Office hours: nuclear stopping by an exponentially screened nucleus

LECTURER: The aim is the nuclear stopping of a fast ion when ion and target nucleus repel each other with the potential energy

V(r) = (C/r) exp(−r/a), C = Z₁Z₂e².

Here e² stands for q²/(4πε₀), with q the elementary charge and ε₀ the vacuum permittivity, and a is the screening length. The ion has mass M₁, speed v and energy E = M₁v²/2. The target nucleus has mass M₂ and starts at rest. Collisions are classical, nonrelativistic, elastic and independent, and the nuclei are placed at random.

The reduced mass is μ = M₁M₂/(M₁ + M₂), and the centre-of-mass energy is Ec = μv²/2 = E M₂/(M₁ + M₂). With p the impact parameter, we use two pure numbers:

b = p/a, ε = a Ec/C.

An ε without subscript is this reduced energy.

PROBLEM 1. Write the stopping cross section S as an integral over b of the centre-of-mass deflection angle θ, and put it in reduced form.

STUDENT: The energy loss is a laboratory quantity and θ belongs to the centre-of-mass frame. Don't we need the laboratory angle as well?

LECTURER: No, because momentum transfer is the same in both frames. The collision turns the relative momentum μv through θ without changing its length, so the transfer is 2μv sin(θ/2). The target nucleus started at rest, so its recoil energy is

T = [2μv sin(θ/2)]²/(2M₂) = Tm sin²(θ/2), Tm = 4M₁M₂E/(M₁ + M₂)².

Random placement gives each ring of area 2πp dp its share of collisions:

S = ∫ T 2πp dp = 2πa²Tm ∫ sin²(θ/2) b db.

For N nuclei per volume, the mean energy loss per path length is NS. The reduced stopping is defined by

sn = εS/(πa²Tm) = 2ε ∫₀^∞ sin²(θ/2) b db.

STUDENT: So the whole task is θ(b).

LECTURER: Yes, and for large ε we get it in two pieces, split at some b = B.

PROBLEM 2. For b < B, replace V by the bare Coulomb energy C/r. Find this part of sn.

STUDENT: Why may the screening be dropped?

LECTURER: The screened force is the Coulomb force times (1 + r/a) exp(−r/a), and this factor tends to 1 as r/a tends to 0. Dropping it is our premise for close collisions, and B will be sent to 0 at the end.

Take the symmetry axis of the orbit, which points from the target to the point of closest approach, and measure the polar angle φ from it. The orbit runs from φ = −(π − θ)/2 to φ = +(π − θ)/2. Angular momentum conservation, r² dφ/dt = vp, turns the time integral of the force component along the axis into

∫ (C/r²) cos φ dt = (C/vp) ∫ cos φ dφ = (2C/vp) cos(θ/2).

This equals the momentum transfer 2μv sin(θ/2). Hence

tan(θ/2) = C/(μv²p) = 1/(2εb), sin²(θ/2) = 1/(1 + 4ε²b²).

The close part follows by direct integration:

s_close = 2ε ∫₀^B b db/(1 + 4ε²b²) = ln(1 + 4ε²B²)/(4ε).

STUDENT: That grows without bound when B does. Is something wrong?

LECTURER: The growth belongs to the unscreened force. It shows that the distant collisions need the factor exp(−r/a), which is the next problem.

PROBLEM 3. For b > B, find θ(b) from the sideways impulse along a straight path.

STUDENT: A straight path has no deflection. How can it give one?

LECTURER: The straight path serves to evaluate the force to first order in C. The momentum gained from that force then gives the angle to first order in C.

Let the relative coordinate move along z at speed v and distance p, so that r² = p² + z². The sideways impulse is

Δ = −(1/v) d/dp ∫ V dz, with z from −∞ to ∞.

Put z = p sinh t. Then r = p cosh t and dz/r = dt, so

∫ V dz = 2C ∫₀^∞ exp(−b cosh t) dt = 2C K₀(b).

The last integral defines the modified Bessel function K₀. Its derivative is −K₁, and d/dp = (1/a) d/db, so Δ = 2C K₁(b)/(va). Dividing by μv and using μv² = 2Ec gives

θ = K₁(b)/ε.

STUDENT: Does it agree with Problem 2 anywhere?

LECTURER: Yes. As b tends to 0, b K₁(b) tends to 1, so for small b the impulse angle becomes 1/(εb). The Coulomb angle becomes the same 1/(εb) once εb is large. The two descriptions therefore share the window 1/ε ≪ b ≪ 1, and B belongs there.

PROBLEM 4. Find the distant part of sn, and its form for small B.

LECTURER: With B in the window, the largest distant angle is about 1/(εB), which tends to 0. So sin²(θ/2) becomes θ²/4, and

s_far = 2ε ∫_B^∞ [K₁(b)²/(4ε²)] b db = J(B)/(2ε), J(B) = ∫_B^∞ b K₁(b)² db.

STUDENT: Is there a closed form, or do we look it up?

LECTURER: We can verify one. Use K₀′ = −K₁ and K₁′ = −K₀ − K₁/b. Then

d/db [(b²/2)(K₁² − K₀²)] = −b K₀²,
d/db [−b K₀K₁] = b K₁² + b K₀².

The sum of the two right-hand sides is b K₁². Both brackets vanish at infinity, so the lower limit gives

J(B) = B K₀(B) K₁(B) + (B²/2)[K₀(B)² − K₁(B)²].

Now let B become small. K₀(B) approaches ln(2/B) − γE, where γE is Euler's constant, and B K₁(B) approaches 1. The first term becomes ln(2/B) − γE. In the second, B²K₀² vanishes and B²K₁² tends to 1. Therefore

J(B) → ln(2/B) − γE − 1/2.

STUDENT: So the 1/2 comes from the K₁² term at the lower limit?

LECTURER: Yes, from −B²K₁(B)²/2.

PROBLEM 5. Join the two parts and obtain sn for large ε.

STUDENT: My objection is B. You chose it, so why should I trust a result that depends on it?

LECTURER: Then let us see whether it survives. Choose B so that B → 0 and εB → ∞ as ε grows. The choice B = 1/√ε does both. The close part becomes

2ε s_close = (1/2) ln(1 + 4ε²B²) → ln(2εB).

Adding the distant part gives

2ε sn → ln(2εB) + ln(2/B) − γE − 1/2 = ln(4ε) − γE − 1/2.

The B in the first logarithm cancels the B in the second. The result is

sn = [ln(4ε) − γE − 1/2]/(2ε) as ε → ∞,

in the sense that the difference between 2ε sn and the bracket tends to 0.

STUDENT: Couldn't I have cut the Coulomb integral off at p = a and saved two problems?

LECTURER: That cut sets B = 1 in the close part and drops the distant part. It gives ln(2ε) in place of the bracket. The bracket is ln(2ε) plus the constant ln 2 − γE − 1/2 = −0.384. Your cut gets the growth with ε right and misses this constant. To reproduce the bracket, the Coulomb integral would have to end at

p = 2a exp(−γE − 1/2) = 0.681 a,

and it takes the distant integral to find that number.

PROBLEM 6. An Al ion of 3 MeV enters silicon. Find ε, sn, S and the nuclear energy loss per path length at the entry energy.

LECTURER: The given data are Z₁ = 13, Z₂ = 14, M₁ = 26.98 amu and M₂ = 28.09 amu. For the model target we assume a screening length a = 0.013 nm and a density N = 5 × 10²² cm⁻³ of randomly placed nuclei. The energy loss below is therefore the model's.

STUDENT: I'll do the energies. The centre-of-mass energy is Ec = 1.53 MeV, and C/a = 20.2 keV. Their ratio is ε = 75.9.

LECTURER: Now the bracket and the reduced stopping:

L = ln(4ε) − γE − 1/2 = 4.64,
sn = L/(2ε) = 0.0306.

The largest recoil energy is Tm = 3.00 MeV. Undoing the reduction of Problem 1 gives

S = πa²Tm sn/ε = 0.641 eV nm²,
NS = 32.0 eV/nm.

STUDENT: The formula holds for ε → ∞, and this ε is finite. How much did the limits cost?

LECTURER: We can test the limits taken in Problems 4 and 5. Put B = 1/√ε = 0.115 and keep both parts unexpanded:

(1/2) ln(1 + 4ε²B²) + J(B) = 4.662.

The limiting bracket is 4.639, so the two differ by 0.50 percent. This comparison tests the expansion in B. It retains the premises of Coulomb orbits inside B and first-order impulses outside.

The unexpanded sum of the close and distant parts is compared here with the limiting bracket L, as B varies at fixed ε = 75.9. With growing B the close part rises and the distant part falls, while their sum has a shallow minimum just above L. The choice B = 1/√ε lies in this flat stretch, and towards either end of the plotted range the sum departs from L.

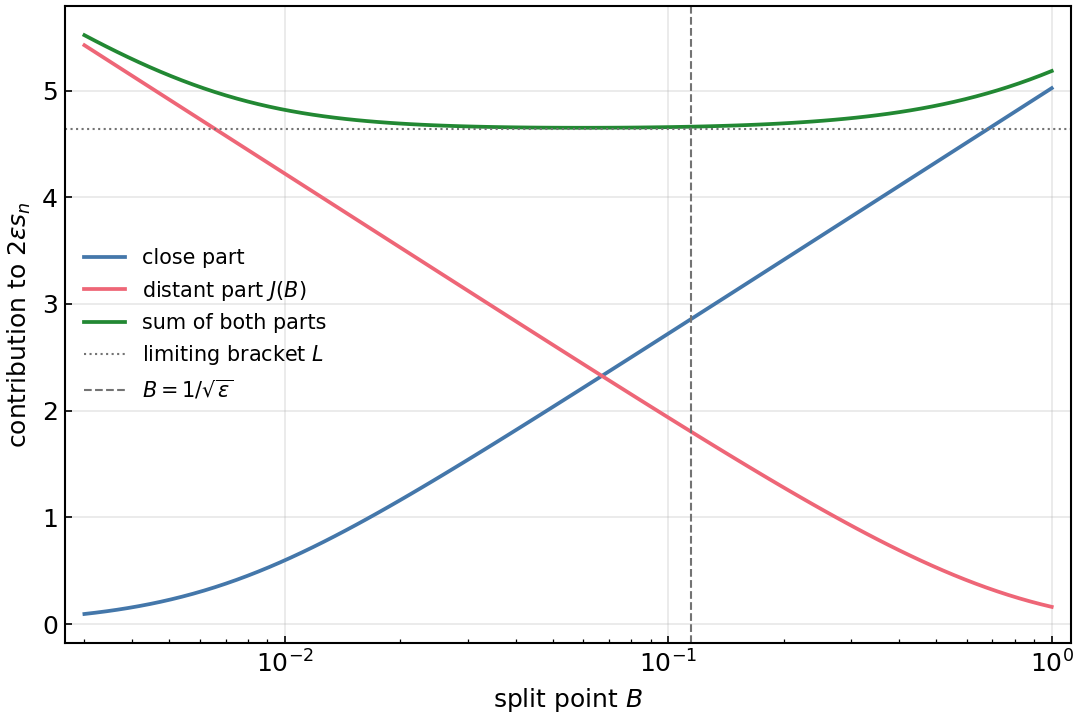

STUDENT: And the screening length was assumed. If it is wrong, isn't S wrong by its square? There is an a² in front.

LECTURER: Substitute sn and ε before judging. With sn = L/(2ε) and ε = aEc/C,

S = πa²Tm L/(2ε²) = πC²Tm L/(2Ec²) = 2πC² (M₁/M₂) L/E.

The a² has cancelled, and a remains inside L through ln(4ε). Doubling a at fixed E doubles ε and adds ln 2 to L. In this model that raises S by 14.9 percent.

STUDENT: Then the same form tells me how S changes with energy.

LECTURER: It does. The prefactor falls as 1/E, while L grows as ln E plus a constant. Differentiating gives

d ln S/d ln E = −1 + 1/L = −0.784

at the entry energy. The nuclear stopping of this ion therefore rises as the ion slows, as long as ε stays large enough for the asymptotic form.